# LDA exchange as the leading large-$Z$ term

**Student:** The local density approximation (LDA) takes its exchange energy from a uniform gas, and an atom is far from uniform. Why should it give the leading term for an atom?

**Lecturer:** Because, as the nuclear charge $Z$ grows, the Fermi wavelength shrinks faster than the length over which the density varies. We shall derive this, and the coefficient of the leading term, from three premises. We use Hartree atomic units, with lengths in bohr and energies in hartree.

*Premise 1.* The atom is neutral, nonrelativistic and spin-unpolarized, its nucleus is a point, and $Z\to\infty$. Its state is a single determinant, so its total energy is the sum of kinetic, electrostatic and exchange energies. The exchange energy is the Fock integral

$$E_x=-\iint\frac{|\gamma(\mathbf r,\mathbf r')|^2}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{1}$$

Here $\gamma$ is the density matrix of one spin, and the sum over two spins has cancelled the factor $1/2$ for counting pairs.

*Premise 2.* Where the density $n$ varies little over a Fermi wavelength, the electrons fill phase space semiclassically. At leading order each point carries a Fermi sphere of radius $k$, with $n=k^3/3\pi^2$. The corrections form an expansion in gradients of $n$, whose parameter is the reduced gradient

$$s=\frac{|\nabla n|}{2kn}.$$

*Premise 3.* A region in which $s$ is not small contributes energies on the scales set by its size, its potential and the number of electrons in it.

## From the Fock integral to a local formula

**Student:** Premise 2 sounds like the LDA under another name.

**Lecturer:** It is a statement about the density matrix. We still have to do the Fock integral, and we still have to show that $s$ becomes small in an atom.

Introduce the midpoint $\mathbf R=(\mathbf r+\mathbf r')/2$ and the separation $\mathbf w=\mathbf r-\mathbf r'$, a change of variables with unit Jacobian. Summing plane waves over the Fermi sphere at $\mathbf R$ gives

$$\gamma=\int_{p<k}\frac{d^3p}{(2\pi)^3}\,e^{i\mathbf p\cdot\mathbf w}=\frac{1}{2\pi^2w}\int_0^kp\sin(pw)\,dp=\frac n2\,\frac{3j_1(kw)}{kw},$$

where $j_0(y)=\sin y/y$ and $j_1(y)=-j_0'(y)$ are spherical Bessel functions. Insert this in (1) and integrate over $\mathbf w$ at fixed $\mathbf R$, with $y=kw$. The exchange energy per volume is

$$e_x=-4\pi\int_0^\infty\gamma^2\,w\,dw=-\frac{9\pi n^2}{k^2}\int_0^\infty\frac{j_1^2(y)}{y}\,dy.$$

The relations $j_0'=-j_1$ and $j_1'=j_0-2j_1/y$ imply

$$\frac{d}{dy}\left(j_0^2+j_1^2\right)=-\frac{4j_1^2}{y}. \tag{2}$$

The bracket falls from 1 at the origin to 0 at infinity, so the integral equals $1/4$. Therefore

$$e_x=-\frac{k^4}{4\pi^3}=-C_xn^{4/3},\qquad E_x^{\rm LDA}=\int e_x\,d^3R, \tag{3}$$

with $C_x=\tfrac34(3/\pi)^{1/3}$, which is 0.7386.

**Student:** The Coulomb interaction has a long range. How can the result depend on the density at a single point?

**Lecturer:** By (2), separations larger than $y/k$ supply the fraction $j_0^2(y)+j_1^2(y)$ of $e_x$, and that fraction decays as $1/y^2$. Exchange is thus collected within distances of order $1/k$. Over such a distance the relative change of the density is $|\nabla n|/kn=2s$.

## The density of a heavy atom

**Student:** Then you need a density before you can say anything about $s$.

**Lecturer:** Premise 2 supplies it. A Fermi sphere has the kinetic energy $3k^2/10$ per electron. Adding the electrostatic energy gives the Thomas–Fermi functional

$$E_{\rm TF}[n]=\int\left(\frac{3}{10}k^2-\frac Zr\right)n\,d^3r+\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

It is convex, so a stationary density is its minimum. Variation at fixed electron number gives $k^2/2=U+\varepsilon_F$, where $U$ is the electrostatic potential of nucleus and electrons and $\varepsilon_F$ is the Lagrange multiplier. We set $\varepsilon_F=0$ and shall check that the solution is neutral. For $r>0$, Poisson's equation then reads

$$\nabla^2U=4\pi n=\frac{4k^3}{3\pi},\qquad k^2=2U. \tag{4}$$

Write $U=Z\phi(x)/r$ with $r=\ell x$. Since $\nabla^2U=Z\phi''/(\ell^2r)$, equation (4) becomes

$$\phi''=\frac{2^{7/2}}{3\pi}\,Z^{1/2}\ell^{3/2}\,\frac{\phi^{3/2}}{x^{1/2}}.$$

The prefactor equals 1 if we choose

$$\ell=bZ^{-1/3},\qquad b=\frac12\left(\frac{3\pi}{4}\right)^{2/3},$$

so that $b$ is 0.8853. The charge $Z$ has now left the problem:

$$\phi''=\frac{\phi^{3/2}}{x^{1/2}},\qquad\phi(0)=1,\qquad\phi(\infty)=0. \tag{5}$$

The solution is positive, convex and decreasing. With $B=-\phi'(0)$, two integrations of (5) near the origin give

$$\phi=1-Bx+\tfrac43x^{3/2}+O(x^{5/2}). \tag{6}$$

At large $x$ it approaches Sommerfeld's solution $144/x^3$ of the same differential equation from below. The Fermi wave number and the density are

$$k=Z^{2/3}\sqrt{\frac{2\phi}{bx}},\qquad n=\frac{Z^2}{4\pi b^3}\left(\frac\phi x\right)^{3/2}. \tag{7}$$

By (5) and (7), $4\pi r^2n\,dr=Zx\phi''\,dx$, so the number of electrons inside $x$ is

$$N(x)=Z\,(1-\phi+x\phi'). \tag{8}$$

This tends to $Z$, which confirms neutrality. Equation (7) also proves my opening claim: at fixed $x$ the wavelength shrinks as $Z^{-2/3}$, while $\ell$ shrinks as $Z^{-1/3}$.

## The coefficient

**Student:** And now you insert (7) in (3)?

**Lecturer:** Yes. The density to the power $4/3$ contains $(\phi/x)^2$, and the volume element $4\pi b^3Z^{-1}x^2\,dx$ cancels the $x^{-2}$. The powers of $Z$ combine as $Z^{8/3}Z^{-1}$, leaving

$$E_x^{\rm LDA}=-c_xZ^{5/3},\qquad c_x=\frac{C_x}{(4\pi)^{1/3}\,b}\,I=\frac{4b}{\pi^2}\,I,\qquad I=\int_0^\infty\phi^2\,dx. \tag{9}$$

The second form of $c_x$ follows from $e_x=-k^4/4\pi^3$, which gives $4\pi r^2e_x\,dr=-(4b/\pi^2)Z^{5/3}\phi^2\,dx$. The integral converges because $\phi\le1$ and $\phi^2$ decays as $x^{-6}$.

**Student:** But $I$ depends on a nonlinear equation whose initial slope you don't know. Where does its value come from?

**Lecturer:** Majorana's variables $t$ and $u$ reduce (5) to first order, and a third variable $h$ carries the integral. With $\lambda=144^{1/3}$, define them by

$$t^2=\frac{x\phi^{1/3}}{\lambda},\qquad u=-\frac{\lambda\phi'}{3\phi^{4/3}},\qquad\int_x^\infty\phi^2\,dx'=\lambda\,\phi^{5/3}h.$$

Differentiating the first definition gives $dt/dx=\phi^{1/3}(1-t^2u)/(2\lambda t)$. Differentiating the other two, using (5) and dividing by $dt/dx$, gives

$$(1-t^2u)\frac{du}{dt}=8(tu^2-1),\qquad(1-t^2u)\frac{dh}{dt}=2t\,(5uh-1). \tag{10}$$

The nucleus lies at $t=0$, where $B=3u(0)/\lambda$ and $I=\lambda h(0)$. Infinity lies at $t=1$, where Sommerfeld's solution fixes $u=1$ and $h=1/5$.

We therefore expand about $t=1$. With $u=1+u_1(1-t)+\dots$, the first order of (10) requires $u_1^2-18u_1+8=0$. Since $t$ approaches 1 from below, $1-t^2u\simeq(2-u_1)(1-t)$ must be positive, which selects $u_1=9-\sqrt{73}$. Each further coefficient of $u$ or $h$ follows from a linear equation in that coefficient.

Carry both series through order 14 and sum them at $t=0$ by Padé approximants, the ratios of two polynomials of degree 7 that reproduce the series. The result is $B$ = 1.588 and $I$ = 0.6154. Equation (9) then gives $c_x$ = 0.2208.

## Why the corrections are of lower order

**Student:** That is the LDA value. To call it the leading term of the Fock energy you need $s$ to be small, and your density diverges at the nucleus.

**Lecturer:** From (7), $|dn/dr|/n=3(\phi-x\phi')/(2\ell x\phi)$. Dividing by $2k$ and squaring gives

$$s^2=\frac{9}{32b}\,Z^{-2/3}\,\frac{(\phi-x\phi')^2}{x\phi^3}. \tag{11}$$

At every fixed $x>0$, $s$ vanishes as $Z^{-1/3}$. The limit is not uniform, and two regions need premise 3.

Near the nucleus (11) becomes $s^2\simeq9/(32Zr)$. Define the *core* as $r<1/Z$, that is,

$$x<x_c=\frac{Z^{-2/3}}{b}.$$

By (6) and (8) it holds about $\tfrac23Zx_c^{3/2}$ electrons, a number independent of $Z$. A fixed number of electrons within a distance $1/Z$ has an exchange energy of order $Z$. The LDA assigns the same order to the core, since $\phi\le1$ bounds the magnitude of that part of (9) by $(4b/\pi^2)Z^{5/3}x_c=4Z/\pi^2$.

Far out, Sommerfeld's solution turns (11) into $s\simeq2r/3\pi$. The *fringe*, where this is not small, begins at a radius independent of $Z$. The number of electrons beyond it is proportional to $Z/x^3\propto r^{-3}$, and their LDA exchange energy to $Z^{5/3}/x^5\propto r^{-5}$. Both are of order $Z^0$, as is the Fock energy of the fringe by premise 3.

**Student:** So between them the gradient correction is $Z^{5/3}$ times $s^2$, which makes it of order $Z$?

**Lecturer:** Up to a logarithm. Rotational invariance forbids a term linear in $\nabla n$. After an integration by parts, the second-order term has the form $\mu\int e_xs^2\,d^3r$, with a pure number $\mu$ whose value we do not need. Using (11) outside the core,

$$\Delta E_x=-\frac{9\mu}{8\pi^2}\,Z\int_{x_c}^\infty\frac{(\phi-x\phi')^2}{x\phi}\,dx.$$

The integrand decays as $x^{-4}$ at infinity but behaves as $1/x$ at small $x$. The integral is therefore $\ln(1/x_c)+O(1)=\tfrac23\ln Z+O(1)$, and

$$\Delta E_x=-\frac{3\mu}{4\pi^2}\,Z\ln Z+O(Z).$$

A term with $2m$ gradients, $m\ge2$, carries a factor of order $(Zr)^{-m}$ near the nucleus. It contributes an amount of order $Z^2\int_{1/Z}^\infty(Zr)^{-m}\,dr=Z/(m-1)$.

**Student:** You have also used a density that knows nothing about exchange. Including exchange in the variation will change it.

**Lecturer:** Write $n(\mathbf r)=Z^2\rho(Z^{1/3}\mathbf r)$, with $\rho$ normalized to 1. Each term of $E_{\rm TF}$ is then $Z^{7/3}$ times a functional of $\rho$, while (3) is $Z^{5/3}$ times another. Exchange is a perturbation of relative size $Z^{-2/3}$, so it changes $\rho$ by that order between core and fringe.

This changes the exchange energy by $Z^{5/3}Z^{-2/3}=Z$. Because $E_{\rm TF}$ is stationary, its change is of second order, $Z^{7/3}Z^{-4/3}=Z$ again. Collecting all these contributions, we have under premises 1 to 3

$$\boxed{E_x=-c_xZ^{5/3}+O(Z\ln Z),\qquad\lim_{Z\to\infty}\frac{E_x}{E_x^{\rm LDA}}=1.} \tag{12}$$

## The total energy at the same order

**Student:** Then $-c_x$ is also the coefficient of $Z^{5/3}$ in the total energy.

**Lecturer:** No. The kinetic energy is of order $Z^{7/3}$, so its own gradient correction, smaller by $s^2$, is of order $Z^{5/3}$ as well.

We obtain that correction from Lindhard's static response function of the noninteracting uniform gas at wave number $q$. With $\eta=q/2k$,

$$|\chi|=\frac{k}{\pi^2}\left[\frac12+\frac{1-\eta^2}{4\eta}\ln\left|\frac{1+\eta}{1-\eta}\right|\right]=\frac{k}{\pi^2}\left[1-\frac{\eta^2}{3}+\dots\right].$$

A weak density wave $\delta n$ costs the kinetic energy

$$\int\frac{\delta n^2}{2|\chi|}\,d^3r=\int\left(\frac{\pi^2}{2k}+\frac{\pi^2q^2}{24k^3}+\dots\right)\delta n^2\,d^3r.$$

The first term is already contained in $E_{\rm TF}$. In the second, $q^2\delta n^2$ has the same integral as $|\nabla n|^2$, and $k^3=3\pi^2n$. The gradient correction to the kinetic energy per volume is thus

$$\tau_2=\frac{|\nabla n|^2}{72\,n}.$$

**Student:** That is positive, and on the density (7) its integral diverges at the nucleus. How can it give a definite coefficient?

**Lecturer:** Separate a divergence from it. Using $\nabla n/n=3\nabla k/k$ and $\nabla U=k\nabla k$,

$$\tau_2=\frac{\nabla k\cdot\nabla U}{24\pi^2}=\frac{\nabla\cdot(k\nabla U)-k\nabla^2U}{24\pi^2}.$$

By (4), the last term is $-k^4/18\pi^3$. Comparison with (3) gives

$$\tau_2=\frac{\nabla\cdot(k\nabla U)}{24\pi^2}+\frac29\,e_x. \tag{13}$$

Integrate (13) outside the core. The second term gives $\tfrac29E_x^{\rm LDA}+O(Z)$. By Gauss's theorem the first gives a surface term at $x_c$, since the flux at infinity vanishes:

$$\Sigma=-\frac{r^2k}{6\pi}\frac{dU}{dr}=\frac{Z^{5/3}}{6\pi}\sqrt{\frac{2\phi}{bx}}\,(\phi-x\phi').$$

Inserting (6) at $x=x_c$,

$$\Sigma=\frac{Z^{5/3}}{6\pi}\sqrt{\frac2b}\left[x_c^{-1/2}-\frac B2\,x_c^{1/2}+\dots\right].$$

The positive, divergent part is the first term in the bracket. Since $x_c\propto Z^{-2/3}$, the two terms are of orders $Z^2$ and $Z^{4/3}$. The bracket has no constant term, so $\Sigma$ contains no $Z^{5/3}$, and this remains true if the core radius is multiplied by any fixed factor.

**Student:** The core itself could still hide such a term.

**Lecturer:** By (6), the potential there is $U=Z/r-BZ/\ell+\dots$. By premise 3, a fixed number of electrons in the Coulomb term has an energy of order $Z^2$, and the constant term shifts it by order $Z^{4/3}$. A contribution of order $Z^{5/3}$ would need a relative correction $Z^{-1/3}\propto x_c^{1/2}$, and $\phi$ has no term in $x^{1/2}$.

The same argument covers what higher kinetic gradient terms collect at the core boundary. At fixed $x$ they scale as $Z^{7/3-2m/3}$, which is at most $Z$ for $m\ge2$.

Our premises thus leave the coefficient of $Z^2$ undetermined, but they fix the term of order $Z^{5/3}$ in the total energy:

$$E_{5/3}=\left(1+\frac29\right)E_x^{\rm LDA}=-\frac{11}{9}\,c_xZ^{5/3}. \tag{14}$$

The coefficient $11c_x/9$ is 0.2699. Nine of its eleven parts come from the exchange term (3) and two from the gradient term (13), both evaluated on the Thomas–Fermi density (7).

## Barium

**Student:** What do these terms amount to for a barium atom?

**Lecturer:** Take $Z$ = 56 in the nonrelativistic model of premise 1. The length $\ell$ is 0.231 bohr, the scale $Z^{-1/3}$ of the reduced gradient is 0.261, and $Z^{5/3}$ is 819.7. Equations (9), (13) and (14) give:

| Term of order $Z^{5/3}$ | Formula | Energy (hartree) |
|---|---|---|
| Exchange | $-c_xZ^{5/3}$ | -181.0 |
| Kinetic gradient term | $-\tfrac29c_xZ^{5/3}$ | -40.2 |
| Sum | $-\tfrac{11}{9}c_xZ^{5/3}$ | -221.2 |

**Student:** Is the first entry the exchange energy of barium to all those figures?

**Lecturer:** It is the leading term of (12) to those figures. We can bound how much of it comes from the core, where premise 2 has no small parameter. Here $x_c$ is 0.0772, so $Bx_c<1$. Convexity gives $1-Bx\le\phi\le1$, and the core's share $f$ of the integral $I$ obeys

$$\frac{1-(1-Bx_c)^3}{3BI}\le f\le\frac{x_c}{I}.$$

Both bounds vanish as $Z^{-2/3}$ for large $Z$. For barium they place between 11.1% and 12.5% of the leading exchange energy, -181.0 hartree, in the core.

The two bounds close in on each other as $Z$ grows and fall together as $Z^{-2/3}$, so the core supplies a vanishing share of the leading exchange energy, although for barium that share is still appreciable. They are plotted in percent against $Z$ on logarithmic axes, with the Thomas–Fermi values $B$ = 1.588 and $I$ = 0.6154 held fixed.

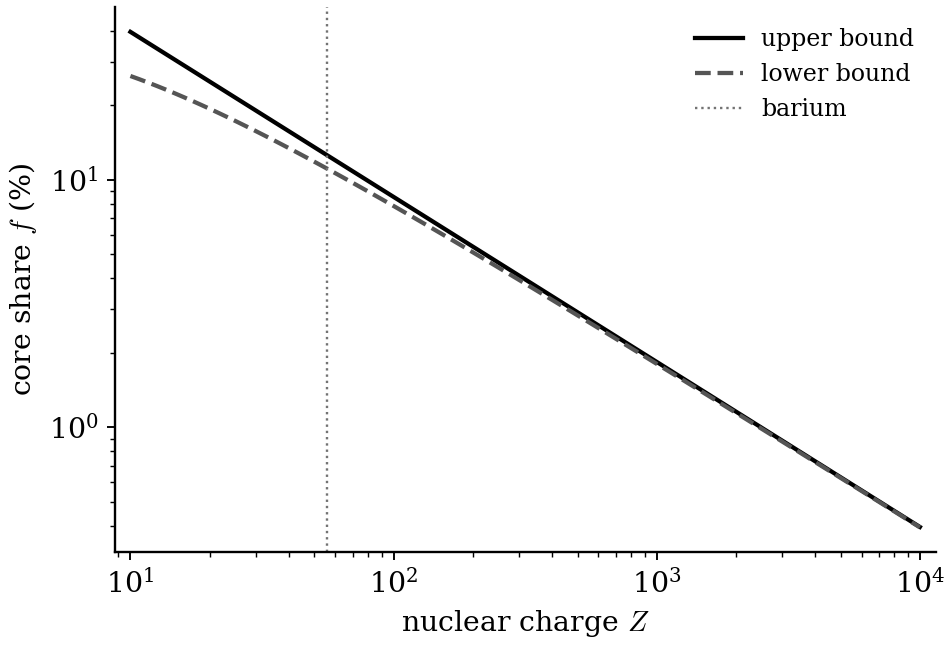

